# How backscatter moves the critical coupling of a ring

**The setting.** A silicon nitride ring is driven through one bus at 1550 nm. Its intrinsic quality factor is $Q_i=$ 10⁷, and backscatter separates its two eigenfrequencies by 50 MHz. Which bus coupling makes the transmission vanish midway between them, and how does the answer respond when the ring changes?

**The model.** Two degenerate circulating modes have amplitudes $a_+$ and $a_-$, with $|a_\pm|^2$ the stored energy. Each loses energy at the intrinsic rate $k_i$ and to the bus at the rate $k_e$; let $k=k_i+k_e$. Conservative backscatter couples them at a real rate $b$. The input $s$, with $|s|^2$ its power, drives $a_+$ alone. All rates are angular. At the central frequency, the steady state obeys

$$\frac{k}{2}a_+=ib\,a_-+\sqrt{k_e}\,s,\qquad \frac{k}{2}a_-=ib\,a_+ ,$$

and the transmitted amplitude is $t=1-\sqrt{k_e}\,a_+/s$.

Substituting $a_-=2ib\,a_+/k$ into the first equation gives

$$a_+=\frac{2k\sqrt{k_e}\,s}{k^2+4b^2}.$$

Since $k^2-2kk_e=k_i^2-k_e^2$,

$$t=\frac{k_i^2+4b^2-k_e^2}{(k_i+k_e)^2+4b^2}.$$

The eigenfrequencies lie at $\pm b$ from the centre, so their angular separation is $S=2b$. Transmission vanishes when

$$\boxed{k_e^2=k_i^2+4b^2=k_i^2+S^2}$$

Thus $k_e$ is the hypotenuse of a right triangle with legs $k_i$ and $S$.

**The starting point.** With $k_i=2\pi c/(\lambda Q_i)$, where $\lambda$ is the vacuum wavelength, $k_i/2\pi$ is 19.3 MHz. The critical $k_e/2\pi$ is therefore 53.6 MHz.

In each change below, the parameters not mentioned stay fixed.

## Change 1: the splitting doubles

*Stop and predict: must the bus coupling rise or fall to restore zero transmission? Does it double?*

One leg doubles and the other stays, so the hypotenuse grows by less than a factor of two. It must still exceed the new leg, $2S$.

**Calculation.** The critical $k_e/2\pi$ becomes 102 MHz, a rise of 90.0%.

## Change 2: the intrinsic quality factor doubles

*Stop and predict: does the critical bus coupling halve, as it would without backscatter?*

Now $k_i$ halves. The hypotenuse shortens, but it cannot fall below the unchanged leg $S$.

**Calculation.** The critical $k_e/2\pi$ becomes 50.9 MHz, a fall of 5.01%.

When does the intrinsic quality factor still matter to the critical coupling? The critical $k_e/2\pi$ is plotted against the splitting $S/2\pi$ at a fixed wavelength of 1550 nm, for $Q_i=$ 10⁷ and for twice that value. Doubling $Q_i$ halves the critical coupling at zero splitting, but as the splitting grows the two curves draw together and approach the line $k_e=S$.

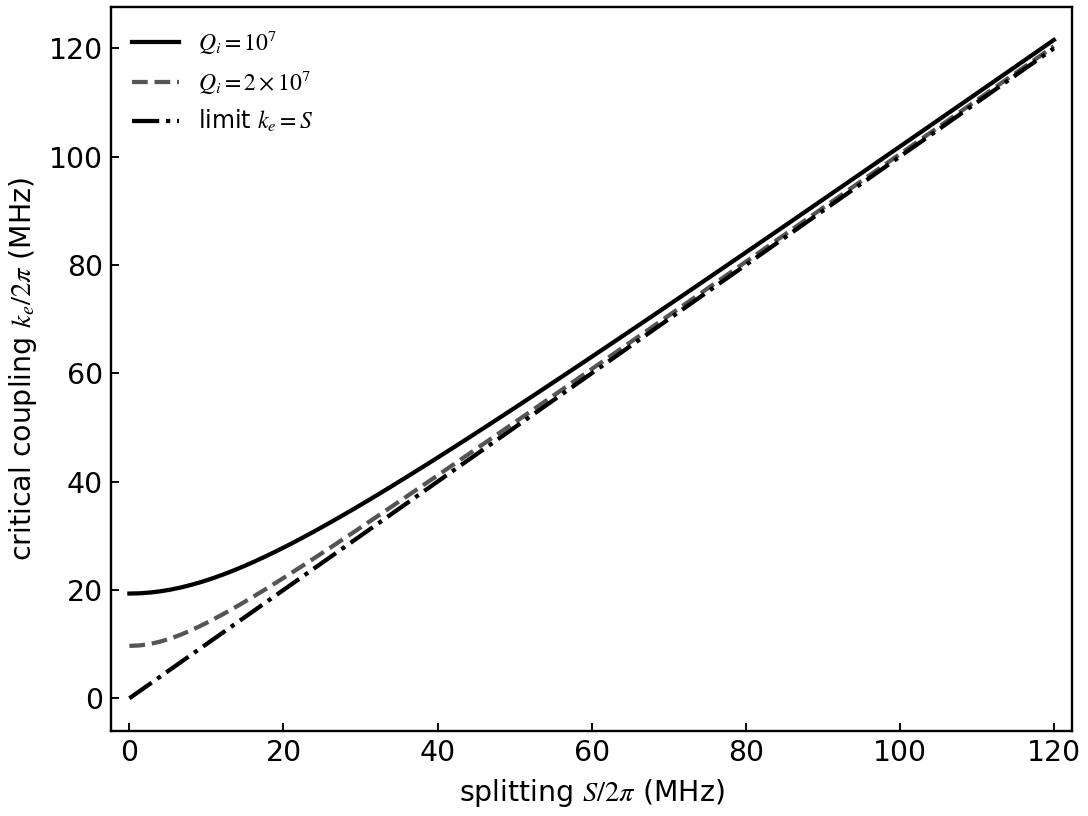

## Change 3: the coupler stays, the backscatter changes

Keep $k_e$ at its starting critical value, so that $k_e^2-k_i^2=S^2$, with $S$ the original splitting.

*Stop and predict: what happens to the central transmission if backscatter disappears? What if the splitting doubles instead?*

Either change destroys the cancellation, so the transmitted power $T=t^2$ rises from zero. The numerator of $t$ becomes $-S^2$ without backscatter and $4S^2-S^2=3S^2$ with doubled splitting. The two transmitted fields therefore have opposite signs:

$$t_{\text{none}}=-\frac{S^2}{(k_i+k_e)^2},\qquad t_{\text{double}}=\frac{3S^2}{(k_i+k_e)^2+4S^2}.$$

**Calculation.**

| Backscatter | $t$ | $T$ |
|---|---:|---:|
| original | 0 | 0 |
| none | −0.470 | 0.221 |
| doubled splitting | 0.489 | 0.240 |

To restore zero transmission, reduce $k_e$ to $k_i$ in the first case and raise it to $\sqrt{k_i^2+4S^2}$ in the second.